# Critical heat flux on a vertical processor module

## Problem

A processor module stands vertically in a pool of saturated dielectric coolant. One square face of its lid boils the liquid, and the heat flux over this face is uniform. The coolant is a model hydrofluoroether whose properties are assumed, so the results belong to this model fluid.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Module power | $P$ | 150 W | given |
| Edge of the boiling face | $a$ | 40 mm | given |
| Permitted fraction of the critical power | $f$ | 0.7 | given |
| Gravitational acceleration | $g$ | 9.81 m/s² | given |
| Latent heat | $h_{fg}$ | 110 kJ/kg | assumed |
| Vapour density | $\rho_v$ | 10 kg/m³ | assumed |
| Liquid density | $\rho_l$ | 1400 kg/m³ | assumed |
| Surface tension | $\sigma$ | 0.010 N/m | assumed |
| Receding contact angle | $\beta$ | 20° | assumed |

The angle $\beta$ is measured through the liquid. The tilt $\varphi$ is measured from the horizontal: $\varphi=0$ is a face that looks upward, and $\varphi=\pi/2$ is a vertical face.

Use the Kandlikar contact-angle model to find:

1. the diameter and height of the bubble at the critical condition;
2. the heat flux through the bubble interface and the vapour speed there;
3. the critical heat flux and the critical power of the module;
4. whether the module respects the limit $P\le fP_{\max}$, and if not, whether better wetting or a larger face can restore it;
5. the answer to the same check with the module laid flat, boiling face up.

## Solution

### Step 1: the criterion and the bubble shape

The model places the critical condition at the point where vapour recoil pushes the side of a bubble outward along the wall as strongly as surface tension and liquid pressure hold it back. Above this point the net force is outward, the contact line advances over the wall, and vapour covers the face. The liquid retreats during this motion, so the relevant contact angle is the receding one.

The bubble is taken as a sphere of diameter $D_b$ cut off by the wall. Its centre lies a distance $(D_b/2)\cos\beta$ from the wall, which gives the height

$$H_b=\frac{D_b}{2}(1+\cos\beta).$$

Cut the bubble through its centre with a plane that contains the wall normal and the horizontal direction along the wall. Consider one half of the interface in this section, from the contact line to the top of the bubble, where "top" means the point farthest from the wall. The model balances forces per unit depth on this half and leaves out the curvature across the section. It also sets the liquid and vapour pressures equal at the top of the bubble, so that recoil is the whole outward load.

### Step 2: the three forces

**Recoil.** Let $q_I$ be the heat flux through the interface. The evaporating mass flux is $q_I/h_{fg}$, and vapour leaves the interface at the relative speed

$$u_v=\frac{q_I}{h_{fg}\rho_v}.$$

Conservation of momentum gives a recoil pressure $(q_I/h_{fg})^2(1/\rho_v-1/\rho_l)$. The model keeps the term in $1/\rho_v$. A uniform pressure acts along the wall on the projected height $H_b$, so

$$F_M=\left(\frac{q_I}{h_{fg}}\right)^2\frac{H_b}{\rho_v}\qquad\text{(outward)}.$$

Keeping the term in $1/\rho_l$ would multiply the resulting $q_I$ by $(1-\rho_v/\rho_l)^{-1/2}$, which is 1.0036 here.

**Surface tension.** At the top, the other half of the interface pulls inward with $\sigma$. At the contact line, the pull along the interface has the inward component $\sigma\cos\beta$. Together,

$$F_S=\sigma(1+\cos\beta)\qquad\text{(inward)}.$$

**Liquid pressure.** In the chosen section, gravity has the component $g\cos\varphi$ toward the wall and none along it. At distance $y$ from the wall, the liquid pressure exceeds the vapour pressure by $(\rho_l-\rho_v)g\cos\varphi\,(H_b-y)$. Integration over the projected height gives

$$F_G=\int_0^{H_b}(\rho_l-\rho_v)g\cos\varphi\,(H_b-y)\,dy=\tfrac12(\rho_l-\rho_v)g H_b^2\cos\varphi\qquad\text{(inward)}.$$

Each force is per unit depth and has the unit N/m.

Setting $F_M=F_S+F_G$ and dividing by $H_b$ gives

$$\frac{q_I^2}{h_{fg}^2\rho_v}=\frac{2\sigma}{D_b}+\frac{(\rho_l-\rho_v)g D_b}{4}(1+\cos\beta)\cos\varphi. \tag{1}$$

### Step 3: the bubble diameter

The size comes from the stability of a horizontal liquid layer above a vapour layer. For deep, inviscid layers at rest, a ripple of wavenumber $k$ has the frequency

$$\omega^2=\frac{\sigma k^3-(\rho_l-\rho_v)gk}{\rho_l+\rho_v}.$$

The ripple grows when $\omega^2<0$. The boundary $\omega=0$ lies at $k_c=1/\ell$, with the capillary length

$$\ell=\sqrt{\frac{\sigma}{g(\rho_l-\rho_v)}}.$$

The corresponding wavelength is $\lambda_c=2\pi\ell$. The model sets the bubble diameter to half of it at every tilt:

$$D_b=\frac{\lambda_c}{2}=\pi\ell.$$

Inserting this in (1) and using $\sigma/\ell=(\rho_l-\rho_v)g\ell=[\sigma g(\rho_l-\rho_v)]^{1/2}$ gives

$$q_I=h_{fg}\rho_v^{1/2}\left[\frac{2}{\pi}+\frac{\pi}{4}(1+\cos\beta)\cos\varphi\right]^{1/2}[\sigma g(\rho_l-\rho_v)]^{1/4}. \tag{2}$$

### Step 4: from the interface to the wall

The heat flux $q_I$ refers to the bubble interface, whereas the lid flux refers to the wall. Three closure assumptions connect them:

- Each bubble draws heat from a wall disc of diameter $2D_b=\lambda_c$, with area $\pi D_b^2$, and the flux of this disc represents the whole face.
- During growth, the effective evaporating surface is that of a bubble of the same shape with diameter $D_b/2$.
- Growth takes half of each bubble cycle, and the other half carries no heat.

The curved surface of a cut sphere of radius $r$ is $2\pi r^2(1+\cos\beta)$. With $r=D_b/4$, the ratio of wall flux to interface flux is

$$\frac{q_{\max}}{q_I}=\frac12\cdot\frac{2\pi(D_b/4)^2(1+\cos\beta)}{\pi D_b^2}=\frac{1+\cos\beta}{16}.$$

With (2), the critical heat flux becomes

$$q_{\max}=h_{fg}\rho_v^{1/2}\,\frac{1+\cos\beta}{16}\left[\frac{2}{\pi}+\frac{\pi}{4}(1+\cos\beta)\cos\varphi\right]^{1/2}[\sigma g(\rho_l-\rho_v)]^{1/4}. \tag{3}$$

This holds under the stated premises for $0\le\varphi\le\pi/2$.

The units follow directly. The product $\sigma g(\rho_l-\rho_v)$ has the unit Pa², so its fourth root has the unit Pa$^{1/2}$. Multiplication by $\rho_v^{1/2}$ gives kg/(m² s), a mass flux, and multiplication by $h_{fg}$ in J/kg gives W/m².

### Step 5: bubble size

The density difference is $\rho_l-\rho_v$ = 1390 kg/m³. The lengths are:

- capillary length: $\ell$ = 0.856 mm;
- bubble diameter: $D_b=\pi\ell$ = 2.69 mm;
- bubble height: $H_b=(D_b/2)(1+\cos\beta)$ = 2.61 mm.

### Step 6: interface flux and vapour speed

For the vertical face $\cos\varphi=0$, and equation (1) reduces to a balance of recoil pressure and capillary pressure:

$$\rho_v u_v^2=\frac{2\sigma}{D_b}.$$

The right side is 7.43 Pa. Division by $\rho_v$ and a square root give $u_v$ = 0.862 m/s. The interface flux is then

$$q_I=h_{fg}\rho_v u_v,$$

which equals 94.8 W/cm².

### Step 7: critical heat flux and critical power

For the vertical face, (3) becomes

$$q_{\max}=h_{fg}\rho_v^{1/2}\,\frac{1+\cos\beta}{16}\sqrt{\frac{2}{\pi}}\,[\sigma g(\rho_l-\rho_v)]^{1/4}. \tag{4}$$

Its factors are:

| Factor | Value | Unit |
|---|---|---|
| $\rho_v^{1/2}[\sigma g(\rho_l-\rho_v)]^{1/4}$ | 10.8 | kg/(m² s) |
| the same, times $h_{fg}$ | 119 | W/cm² |
| $(1+\cos\beta)/16$ | 0.121 | none |
| $\sqrt{2/\pi}$ | 0.798 | none |

The product of the last three rows is $q_{\max}$ = **11.5 W/cm²**.

The boiling face has the area $A=a^2$ = 16 cm². The critical power is $P_{\max}=q_{\max}A$ = **184 W**.

### Step 8: the operating limit

The module runs at the flux $P/A$ = 9.38 W/cm², below the critical value. The permitted power is $fP_{\max}$ = 129 W. The module power of 150 W exceeds it, so **the vertical module violates the operating limit**.

**Better wetting.** To restore the limit at the same area, $q_{\max}$ would have to rise by the factor $P/(fP_{\max})$ = 1.16. At fixed fluid properties, (4) varies with the contact angle as $1+\cos\beta$, whose largest value is 2 at $\beta=0$. The largest possible gain is therefore

$$\frac{2}{1+\cos\beta},$$

which equals 1.031. This is smaller than the required factor, so a lower receding angle cannot restore the limit in this model.

**Larger face.** The condition $P\le f q_{\max}a^2$ gives the minimum edge

$$a_{\min}=\sqrt{\frac{P}{f q_{\max}}},$$

which equals **43.2 mm**. The heat must again be uniform over the enlarged face.

### Step 9: the module laid flat

With the boiling face up, $\cos\varphi=1$, and the liquid pressure adds to the restraint. Dividing (4) by (3) at $\varphi=0$ gives

$$\frac{q_{\max}(\pi/2)}{q_{\max}(0)}=\left[1+\frac{\pi^2}{8}(1+\cos\beta)\right]^{-1/2}.$$

This ratio is 0.543. The flat face therefore has the critical flux 21.2 W/cm² and the critical power 339 W. Its permitted power is 237 W, which exceeds the module power. **The same module respects the operating limit when it lies flat.**

How far can the module be tilted from the flat position before it violates the operating limit? The plot shows the critical power from (3) and the permitted power against $\varphi$, with the fluid properties, the edge $a$ = 40 mm and the fraction $f$ = 0.7 held fixed. The permitted power falls to the module power of 150 W only at $\varphi$ = 81.4°, close to the vertical, while the critical power stays above the module power at every tilt shown.

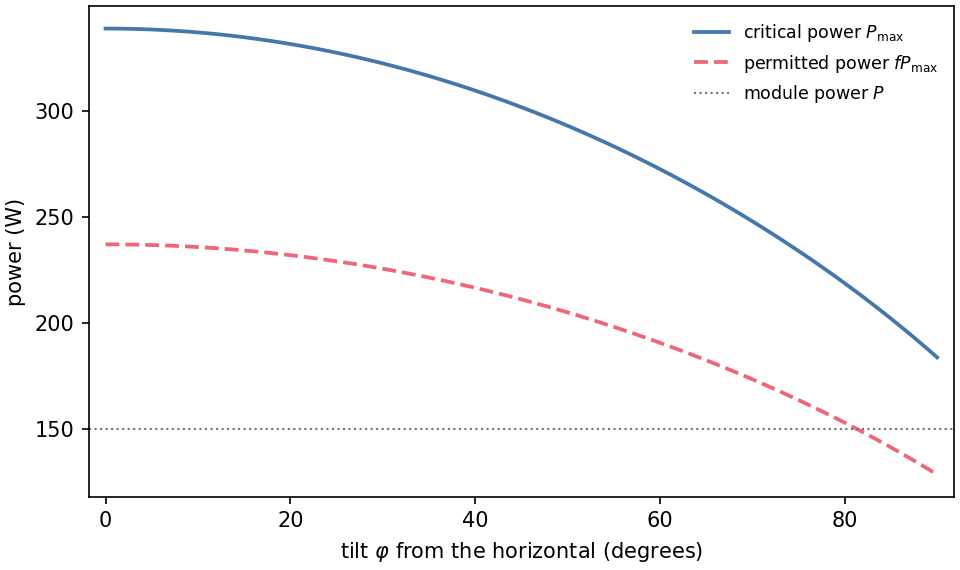

## Results

| Quantity | Vertical | Flat, face up |
|---|---|---|
| Critical heat flux | 11.5 W/cm² | 21.2 W/cm² |
| Critical power | 184 W | 339 W |
| Permitted power | 129 W | 237 W |
| Operation at 150 W | limit violated | limit respected |

Gravity still enters the vertical result through the bubble diameter: at $\varphi=\pi/2$, equation (4) gives $q_{\max}\propto g^{1/4}$. What the vertical face loses is the liquid pressure that holds the side of the bubble in place.